## Minimum trench width for invasion by overburden grains

A large overburden grain can grow down into a trench when the boundary energy it removes from the fine-grained fill pays for both the pinning of its front and the change of interface energy on the two sidewalls. The removed energy scales with the trench width $w$, while the sidewall cost does not, so the balance sets a smallest width.

### 1. Premises and conventions

1. The trench is long and has parallel vertical sidewalls at $x=\pm w/2$. The coordinate $z$ points downward from the mouth plane $z=0$. End walls are left out, and all energies are taken per unit length of trench. The front is followed above the trench floor.
2. The trench holds a matrix of fine grains. Its boundaries have energy $\gamma$ per area and isotropic orientations. The mean linear intercept $L_0$ is the reciprocal of the number $N_L$ of grain boundaries crossed per length of test line. Crossings of the sidewalls are not counted. $L_0$ stays fixed during the invasion.
3. One new grain, free of internal boundaries, has consumed the overburden down to the mouth plane. Its front is a surface $z=h(x,t)$ with energy $\gamma_f$ per area. The front shape and the stored energy are averages along a length of trench much greater than $L_0$.
4. Where the new grain replaces old grains on a sidewall, the interface energy per area rises by $\Delta S=\sigma_{\rm new}-\sigma_{\rm old}$, with $0<\Delta S<\gamma_f$.
5. Pinning dissipates an energy $P_z$ per swept volume. Elastic energy, dislocation energy and all other bulk energies are equal in the old and new grains.
6. The front moves along its normal with velocity $M\max(0,p)$, where $M$ is a constant mobility and $p$ is the net pressure derived in Section 3. The lines where the front meets the sidewalls have no pinning of their own. They move down whenever this lowers the energy, fast enough to keep their own force balance while moving, and they do not retreat.

### 2. Stored energy of the matrix

Let $S_V$ be the boundary area per volume. Parallel test lines with $n_A$ lines per normal area have length $n_A$ per volume. They cross a boundary element $dA$, whose normal makes an angle $\theta$ with the lines, $n_A|\cos\theta|\,dA$ times. Dividing the crossings per volume by the line length per volume gives

$$N_L=S_V\langle|\cos\theta|\rangle .$$

For isotropic orientations,

$$\langle|\cos\theta|\rangle=\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac12 .$$

With $N_L=1/L_0$ it follows that $S_V=2/L_0$. The new grain removes all of this area, so the energy released per swept volume is

$$P=\gamma S_V=\frac{2\gamma}{L_0}.$$

Each boundary is counted once in $S_V$, so no further factor for the two adjoining grains enters.

### 3. Energy of a front in the trench

Relative to a trench filled with matrix, the energy per trench length is

$$G[h]=\gamma_f\int_{-w/2}^{w/2}\sqrt{1+h'^2}\,dx-P\int_{-w/2}^{w/2}h\,dx+\Delta S\left[h(w/2)+h(-w/2)\right].$$

The terms are the front energy, the released matrix energy and the cost of the two sidewalls. Define

$$s(x)=\frac{h'}{\sqrt{1+h'^2}} .$$

A small displacement $\delta h$ changes the first term by $\gamma_f\int s\,\delta h'\,dx$. Integration by parts gives

$$\delta G=-\int_{-w/2}^{w/2}\left(P+\gamma_f s'\right)\delta h\,dx+\left[\Delta S+\gamma_f s(w/2)\right]\delta h(w/2)+\left[\Delta S-\gamma_f s(-w/2)\right]\delta h(-w/2).$$

The integral identifies $P+\gamma_f s'$ as the pressure on the front before pinning. Subtracting the dissipation per swept volume gives the net pressure

$$p=\Pi+\gamma_f s',\qquad \Pi=P-P_z=\frac{2\gamma}{L_0}-P_z .$$

The remaining terms give the condition at the walls. Let $\psi_\pm$ be the angles by which the front slopes back toward the mouth at the two walls, so that $s(w/2)=-\sin\psi_+$ and $s(-w/2)=\sin\psi_-$. Lowering a wall line reduces the energy if $\gamma_f\sin\psi_\pm>\Delta S$. A line therefore rests when

$$\gamma_f\sin\psi_\pm\le\Delta S,$$

and a moving line keeps the angle $\psi_0$ given by

$$\sin\psi_0=\frac{\Delta S}{\gamma_f}.$$

Premise 4 ensures that $0<\psi_0<\pi/2$.

### 4. Energy balance for a rigid advance

Let a front inside the trench move down by $\delta>0$ without changing shape. Its own area stays the same, so

$$\delta G=(2\Delta S-Pw)\,\delta .$$

The released energy $-\delta G$ must exceed the dissipation $P_zw\,\delta$. Hence

$$\Pi w>2\Delta S .$$

If $\Pi\le0$, no width satisfies this inequality, because its right side is positive. If $\Pi>0$, division by $\Pi$ preserves the inequality sign and gives

$$w>w_{\min}=\frac{2\Delta S}{\Pi}=\frac{2\Delta S}{2\gamma/L_0-P_z}.$$

The condition $2\gamma/L_0>P_z$ is part of the criterion. Without it the quotient is negative or undefined and sets no threshold. From here on $\Pi>0$.

This balance treats a front already inside the trench. The next two sections show that the same width decides entry through the mouth, where the front may bend while its ends are held at the edges.

### 5. Narrow trenches stop the front at the mouth

Let $w\le w_{\min}$. Consider a circular arc that passes through both mouth edges, bulges downward and has radius

$$R_0=\frac{\gamma_f}{\Pi}.$$

On this arc $s'=-1/R_0$, so $p=\Pi-\gamma_f/R_0=0$. Its edge angle $\psi_a$ follows from the chord $w=2R_0\sin\psi_a$:

$$\sin\psi_a=\frac{\Pi w}{2\gamma_f}\le\frac{\Delta S}{\gamma_f}<1 .$$

The arc thus exists, and both its surface and its edge lines are at rest.

The advancing front starts flat at $z=0$, behind the arc and with the same ends. While it remains behind the arc, its edge angles cannot exceed $\psi_a$, so its edge lines stay in place. Suppose that it first touches the arc at an interior point. There the two slopes agree, and the second derivative of the front is no larger than that of the arc. Since

$$s'=\frac{h''}{(1+h'^2)^{3/2}},$$

the net pressure on the front at that point is at most the value zero on the arc. The front therefore does not pass, and the trench is not invaded.

### 6. Wider trenches admit the front

Let $w>w_{\min}$ and suppose that some front is at rest, either at the mouth or inside the trench. Rest requires $\Pi+\gamma_f s'\le0$ at every $x$. Integrating across the trench gives

$$\Pi w\le\gamma_f(\sin\psi_-+\sin\psi_+)\le2\Delta S,$$

where the last step uses the rest condition of the wall lines. This implies $w\le w_{\min}$, a contradiction. Hence no rest shape exists.

By premise 6 the front does not retreat. If its depth remained bounded, it would approach a rest shape. Since there is none, its depth grows without bound in a trench of unlimited depth. The wall lines must follow, because a front drawn down between fixed lines would steepen until $\gamma_f\sin\psi_\pm>\Delta S$.

Together with Section 5 this proves that, under the stated premises, the front invades the trench if and only if $2\gamma/L_0>P_z$ and $w>w_{\min}$.

### 7. Speed of the invading front

A steady front moves down at speed $V$ with fixed shape. Let $\psi$ be its backward slope angle for $x>0$, with $\psi=0$ at the centre and $\psi=\psi_0$ at the wall. Its normal velocity is $V\cos\psi$, and $s=-\sin\psi$. The law of motion becomes

$$\Pi-\gamma_f\cos\psi\,\frac{d\psi}{dx}=\frac{V}{M}\cos\psi .$$

A flat front without sidewalls, driven by the same $\Pi$, moves at $M\Pi$. With the speed ratio $q=V/(M\Pi)$, separation of variables gives

$$dx=R_0\,\frac{\cos\psi\,d\psi}{1-q\cos\psi}.$$

Integration over both halves of the trench yields

$$w=2R_0J(q),\qquad J(q)=\int_0^{\psi_0}\frac{\cos\psi\,d\psi}{1-q\cos\psi}.$$

To evaluate $J$ for $0<q<1$, write

$$\frac{\cos\psi}{1-q\cos\psi}=\frac1q\left(\frac{1}{1-q\cos\psi}-1\right).$$

The substitution $u=\tan(\psi/2)$ turns the first part into

$$\int_0^{\psi_0}\frac{d\psi}{1-q\cos\psi}=\int_0^{\tan(\psi_0/2)}\frac{2\,du}{(1-q)+(1+q)u^2},$$

and therefore

$$J(q)=\frac1q\left[\frac{2}{\sqrt{1-q^2}}\arctan\left(\sqrt{\frac{1+q}{1-q}}\,\tan\frac{\psi_0}{2}\right)-\psi_0\right].$$

The integrand of $J$ increases with $q$. At $q=0$ the integral is $\sin\psi_0$, which gives

$$w=2R_0\sin\psi_0=\frac{2\Delta S}{\Pi}=w_{\min}.$$

As $q\to1$, the integrand near the centre approaches $2/\psi^2$, so $J$ diverges. Each width above $w_{\min}$ thus belongs to one speed ratio between 0 and 1. The threshold from the energy balance is the width at which the steady speed vanishes.

Expansion of the integrand to first order in $q$ gives

$$J(q)=\sin\psi_0+\frac q2\left(\psi_0+\sin\psi_0\cos\psi_0\right)+O(q^2).$$

Just above the threshold the speed therefore rises linearly with the excess width:

$$\frac{V}{M\Pi}=\frac{w-w_{\min}}{R_0(\psi_0+\sin\psi_0\cos\psi_0)}+O\left((w-w_{\min})^2\right).$$

### 8. Dependence on the matrix and on the sidewall

Multiplying numerator and denominator of $w_{\min}$ by $L_0/(2\gamma)$ gives

$$w_{\min}=L_0\,\frac{\Delta S/\gamma}{1-P_zL_0/(2\gamma)} .$$

For $P_z>0$, a coarser matrix raises the threshold through both the prefactor and the denominator, and $w_{\min}$ diverges as $L_0$ approaches $2\gamma/P_z$ from below. For a fixed width, the criterion can be solved for the intercept:

$$L_0<L_c(w)=\frac{2\gamma}{P_z+2\Delta S/w}.$$

The premise $\Delta S<\gamma_f$ keeps the front in contact with the sidewalls. To see its role, let a tip of the new grain advance while leaving a layer of old grains of thickness $t$ on each wall. Per unit depth it gains $\Pi(w-2t)$ after pinning and creates two new front surfaces at a cost $2\gamma_f$. The energy balance permits this advance if

$$w>2t+\frac{2\gamma_f}{\Pi}.$$

For $\Delta S>\gamma_f+\Pi t$, the right side is smaller than $2\Delta S/\Pi$. The threshold $w_{\min}$ is therefore tied to a front that replaces the old grains right up to the wall.

### 9. Numerical illustration

Consider a model copper trench on a tantalum liner with a given matrix intercept $L_0=$ 40 nm. The interface energies and the pinning pressure are assumed parameters: $\gamma=$ 0.6 J/m², $\gamma_f=$ 0.6 J/m², $\Delta S=$ 0.3 J/m² and $P_z=$ 24 MPa. The results below belong to this model.

The stored boundary energy supplies

$$P=\frac{2\gamma}{L_0},$$

which is 30 MPa. After pinning, $\Pi=P-P_z$ is 6 MPa. The driving pressure exceeds the pinning pressure and $\Delta S<\gamma_f$, so the criterion applies. The minimum width is

$$w_{\min}=\frac{2\Delta S}{\Pi},$$

or **100 nm**.

Two given widths show the two outcomes. The moving wall lines require an angle $\psi_0$ of 30 degrees.

| Trench width | Outcome in the model |
|---|---|
| 80 nm | The front rests at the mouth with an edge angle of 23.6 degrees |
| 150 nm | The front invades at a steady speed of 0.348 times $M\Pi$ |

For the wider trench, the intercept must lie below $L_c=$ 42.9 nm. The given matrix meets this condition, in agreement with the width criterion.

How does the minimum width change as the matrix coarsens? The plot shows $w_{\min}$ against $L_0$ for $\gamma=$ 0.6 J/m² and $\Delta S=$ 0.3 J/m², with $P_z=$ 24 MPa and without pinning, together with the two trenches of the table. Without pinning the threshold rises in proportion to $L_0$, whereas with pinning it climbs ever more steeply and passes between the two trenches at the given intercept.

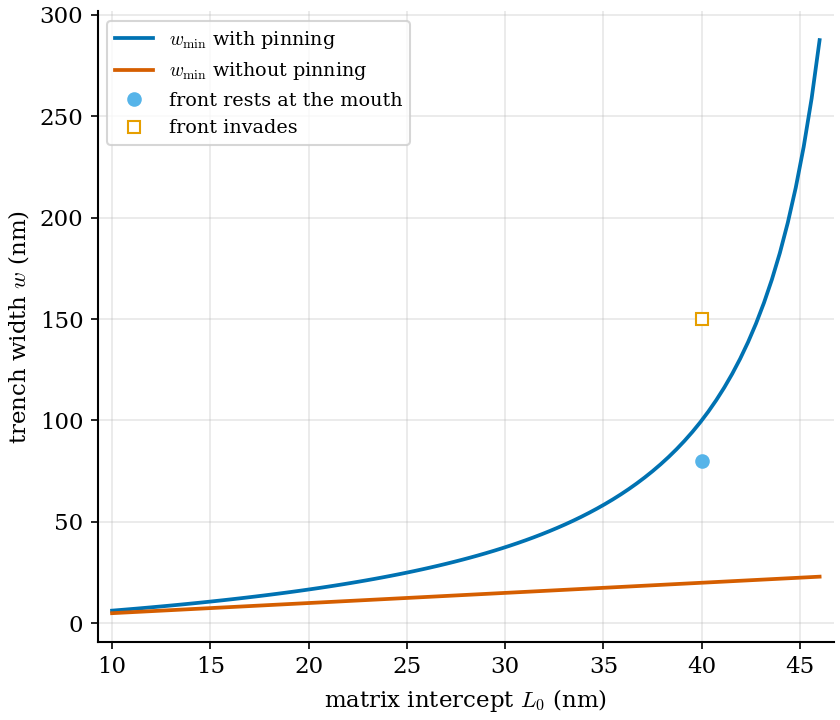

